# Peel force at the package edge in board bending: limits and scaling

## Model and conventions

Take a strip, one joint pitch $s$ wide, through a package of length $L$ soldered on top of a board. All results rest on these premises:

- Board (index 1) and package (index 2) are linear elastic Euler–Bernoulli beams with small upward deflections $w_i$ and bending stiffnesses $D_i$, in N m².
- Each joint is a spring of normal stiffness $K$, unstressed when both beams are flat. It transmits no shear force and no moment.
- Except where single joints are treated, the springs are smeared into a layer of stiffness $k=K/s$ per length.
- The package carries no external load.

The peel force per length is $q=k\delta$, with $\delta=w_2-w_1$, and is positive in tension. The moments $M_i=-D_iw_i''$ are positive when a beam is convex upward. The coordinate $x$ runs inward from the package edge. At $x=0$ the package is free, and the board carries a moment $M$ and a shear force $V=dM_1/dx$.

Subtracting the beam equations $w_1''''=q/D_1$ and $w_2''''=-q/D_2$ gives

$$\delta''''+4p^4\delta=0,\qquad p^4=\frac{k}{4D_r},\qquad \frac1{D_r}=\frac1{D_1}+\frac1{D_2},$$

with edge conditions $\delta''(0)=M/D_1$ and $\delta'''(0)=V/D_1$. We write $\eta=D_r/D_1=D_2/(D_1+D_2)$.

## Dimensional analysis

The edge value $q_0$ depends on $M$, $V$, $k$, $D_1$, $D_2$, $L$ and $s$. These eight quantities contain two dimensions, force and length, and so form six groups. Linearity in the load removes one, leaving

$$q_0=M\sqrt{\frac{k}{D_1}}\;\Phi(r,\lambda,v,\varepsilon),$$

$$r=\frac{D_2}{D_1},\qquad \lambda=pL,\qquad v=\frac{V}{pM},\qquad \varepsilon=ps.$$

Below, a crossover is the point where the leading laws of two regimes meet.

## Reference case: the long package

For $\lambda\to\infty$ the decaying solution that meets both edge conditions is

$$q(x)=2p^2\eta M\,e^{-px}\left[(1+v)\cos px-\sin px\right].$$

For a pure moment ($v=0$) with $M>0$, the peak lies at the edge:

$$\boxed{q_\infty=2p^2M\,\frac{D_2}{D_1+D_2}}$$

The force changes sign at $px=\pi/4$ and has its strongest compression, $-e^{-\pi/2}q_\infty$, at $px=\pi/2$. Its resultant is zero, and its couple hands the moment $\eta M$ to the package. Reversing $M$ compresses the edge and moves the largest tension to $px=\pi/2$, where it is 0.208 of $|q_\infty|$.

## Stiffness ratio

Eliminating $p$ gives $q_\infty=M\sqrt{k/D_1}\,\sqrt{r/(1+r)}$, and the binomial series yields

$$q_\infty\simeq M\sqrt{\frac{k}{D_1}}\times\begin{cases}\sqrt r\,(1-r/2), & r\ll1,\\ 1-1/(2r), & r\gg1.\end{cases}$$

The crossover is at $r=1$. Above it, stiffening the package drives the peel force toward the ceiling $M\sqrt{k/D_1}$.

At fixed moment, a stiffer board lowers $q_\infty$. If the board curvature $\kappa=M/D_1$ just outside the edge is prescribed instead, then $q_\infty=\kappa\sqrt{kD_r}$, which rises with the stiffness of either beam.

## Package length

Apply the same pure moment at both edges and set $\xi=p(x-L/2)$. The even solution with $\delta'''=0$ at the edges is

$$q=2q_\infty\frac{A_-\cosh\xi\cos\xi+A_+\sinh\xi\sin\xi}{\sinh\lambda+\sin\lambda},$$

where $A_\pm=\sinh\frac\lambda2\cos\frac\lambda2\pm\cosh\frac\lambda2\sin\frac\lambda2$. At $\xi=\pm\lambda/2$ this gives

$$\frac{q_0}{q_\infty}=\frac{\sinh\lambda-\sin\lambda}{\sinh\lambda+\sin\lambda}\simeq\begin{cases}\dfrac{\lambda^2}{6}\left(1-\dfrac{\lambda^4}{140}\right), & \lambda\ll1,\\ 1-4e^{-\lambda}\sin\lambda, & \lambda\gg1.\end{cases}$$

The first line follows from the power series of numerator and denominator, the second from expanding in $\sin\lambda/\sinh\lambda$.

The leading short-package law is $q_0=kML^2/(12D_1)$, which does not contain $D_2$. The crossover is at $\lambda=\sqrt6$. The ratio then overshoots: its first maximum is the first positive root of $\tan\lambda=\tanh\lambda$, at $\lambda$ = 3.93, where it equals 1.057.

## Shear force at the edge

A downward force $P$ on the board, a distance $b$ outside the edge, gives $M=Pb$ and $V=P$, so $v=1/(pb)$. For a long package,

$$q_0=q_\infty\left(1+\frac1{pb}\right)=2p\eta P\,(1+pb).$$

For $pb\gg1$ the moment dominates, $q_0\propto k^{1/2}$, and the relative correction is $1/(pb)$. For $pb\ll1$ the shear force dominates, $q_0\simeq2p\eta P\propto k^{1/4}$, and the relative correction is $pb$. The crossover is at $b=1/p$.

## Joint pitch

Now place single joints at $x=ns$, $n=0,1,\dots$, under a long package. Their forces are $F_n=K\delta_n$, and we write $\mu_n=\delta''(ns)$. Between joints $\delta$ is cubic, and at each joint $\delta'''$ drops by $F_n/D_r$. With $\Delta\mu_n=\mu_{n+1}-2\mu_n+\mu_{n-1}$, and likewise for $\delta_n$, slope continuity and this jump give, for $n\ge1$,

$$\Delta\delta_n=s^2\left(\mu_n+\tfrac16\Delta\mu_n\right),\qquad \Delta\mu_n=-\frac{sF_n}{D_r}.$$

Solutions proportional to $z^n$ require

$$y^2+\tfrac23\varepsilon^4y+4\varepsilon^4=0,\qquad y=z-2+1/z.$$

No root lies in $-4\le y\le0$, so each root supplies one $z$ with $|z|<1$. Calling these $z_1$ and $z_2$, the decaying solution obeys $\mu_{n+1}=(z_1+z_2)\mu_n-z_1z_2\mu_{n-1}$.

Extend this solution to $n=-1$, so that the jump equation also holds at $n=0$. The edge conditions become $\mu_0=M/D_1$ and $\mu_0-\mu_{-1}=sV/D_1$, and therefore

$$F_0=\eta\left[(1-z_1)(1-z_2)\frac Ms+(1-z_1z_2)V\right].$$

Put $G=\sqrt{z_1z_2}$. The identities $(1-z)^2=yz$ and $(1+z)^2=(y+4)z$, with the sum and product of the two roots $y$, give

$$(1-z_1)(1-z_2)=2\varepsilon^2G,\qquad (1+z_1)(1+z_2)=2G\sqrt{4+\varepsilon^4/3}.$$

These two expressions add up to $2(1+G^2)$, so the force on the outermost joint is

$$F_0=q_\infty s\,G+\eta V(1-G^2),\qquad G+\frac1G=C\equiv\varepsilon^2+\sqrt{4+\frac{\varepsilon^4}{3}},\qquad 0<G<1.$$

For small $\varepsilon$, $C=2+\varepsilon^2+O(\varepsilon^4)$, so $\ln G=-\varepsilon+O(\varepsilon^3)$. For large $\varepsilon$, $C\simeq(1+1/\sqrt3)\varepsilon^2+2\sqrt3/\varepsilon^2$ and $G\simeq C^{-1}+C^{-3}$. With $V=0$,

$$F_0\simeq\begin{cases}q_\infty s\left(1-\varepsilon+\varepsilon^2/2\right), & \varepsilon\ll1,\\ (3-\sqrt3)\dfrac{\eta M}{s}\left(1-\dfrac{9\sqrt3-12}{2\varepsilon^4}\right), & \varepsilon\gg1.\end{cases}$$

The crossover is at $2\varepsilon^2=3-\sqrt3$, or $\varepsilon$ = 0.796.

For a pure moment and $L\gg s$, raising $K$ thus takes the edge load through three laws: proportional to $K$, proportional to $K^{1/2}$, and constant. The length and pitch crossovers correspond to

$$K_L=\frac{144D_rs}{L^4},\qquad K_s=\frac{(3-\sqrt3)^2D_r}{s^3}.$$

## A large processor package during heatsink installation

All inputs here are assumed, so the results belong to the model. The outermost joints are $L$ = 60 mm apart, with $s$ = 1 mm, $K$ = 10000 N/mm, $D_1$ = 0.015 N m² and $D_2$ = 0.06 N m².

The board rests on a support under the package centre, and the heatsink does not yet press on the package. Its fasteners push the board down with $P$ = 1 N per strip, at $b$ = 15 mm outside each edge. Then $M$ = 15 N mm, $1/p$ = 1.48 mm and $q_\infty$ = 11.0 N/mm.

| Group | Value | Crossover | Factor |
|---|---|---|---|
| $r$ | 4 | 1 | $\sqrt{r/(1+r)}$ = 0.894 |
| $\lambda$ | 40.5 | 2.45 | $e^{-\lambda/2}$ = 1.6 × 10⁻⁹ |
| $v$ | 0.0987 | 1 | $1+v$ = 1.10 |
| $\varepsilon$ | 0.676 | 0.796 | $G$ = 0.509 |

The support reaction reaches the edge attenuated by a factor of order $e^{-\lambda/2}$, so we treat the package as long. The joint stiffness lies far above $K_L$ = 0.133 N/mm and within a factor of two of $K_s$ = 1.93 × 10⁴ N/mm.

Pitch is therefore the largest correction to the reference case. The smeared estimate $q_\infty s$ is 11.0 N, whereas the outermost joint carries $F_0$ = 6.17 N, of which 0.593 N comes from the shear force.

Compared with the reference estimate $q_\infty s\propto K^{1/2}$, the edge load falls short for both very soft and very stiff joints, as the plot against $K$ shows for a pure moment $M$ = 15 N mm ($V=0$) with $L$, $s$, $D_1$ and $D_2$ as above. Below $K_L$ the finite-length result $q_0s$ becomes proportional to $K$, while above $K_s$ the single-joint force $F_0$ levels off at $(3-\sqrt3)\eta M/s$ = 15.2 N. This package, with $K$ = 10000 N/mm, lies in the broad bend toward that limit.

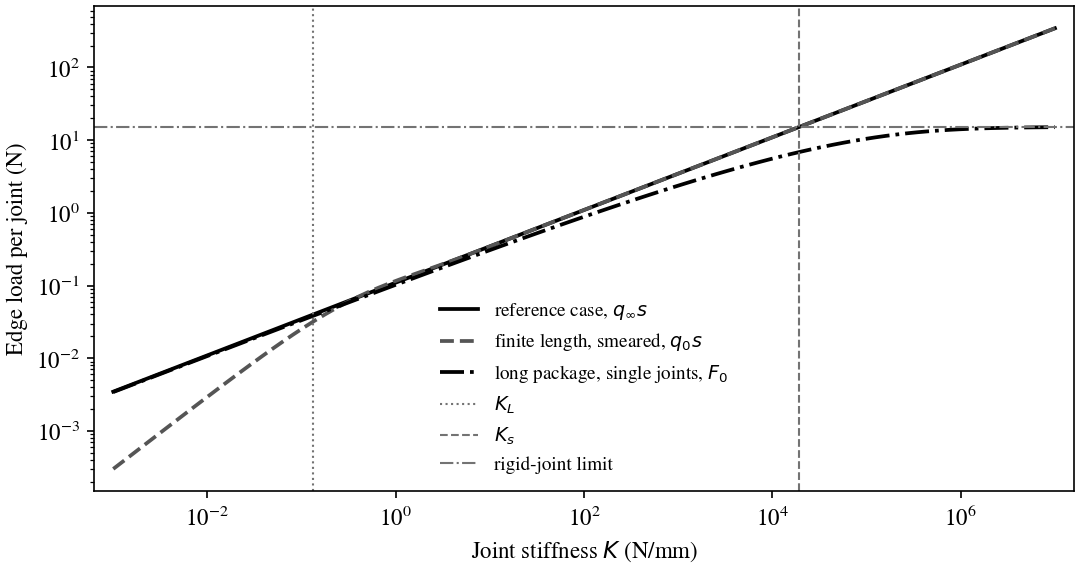

Changing one parameter at fixed $P$ and $b$ gives:

| Case | $q_\infty$ (N/mm) | $F_0$ (N) |
|---|---|---|
| Baseline | 11.0 | 6.17 |
| $K$ halved | 7.75 | 4.93 |
| $D_1$ doubled | 7.07 | 4.37 |
| $D_2$ doubled | 11.5 | 6.63 |

Halving $K$ lowers $q_\infty$ by 29 % but $F_0$ by just 20 %, because the smaller $\varepsilon$ raises $G$. Doubling $D_2$ raises $F_0$ by 7.5 %. Of the three changes, doubling the board stiffness relieves the outermost joint most, by 29 %.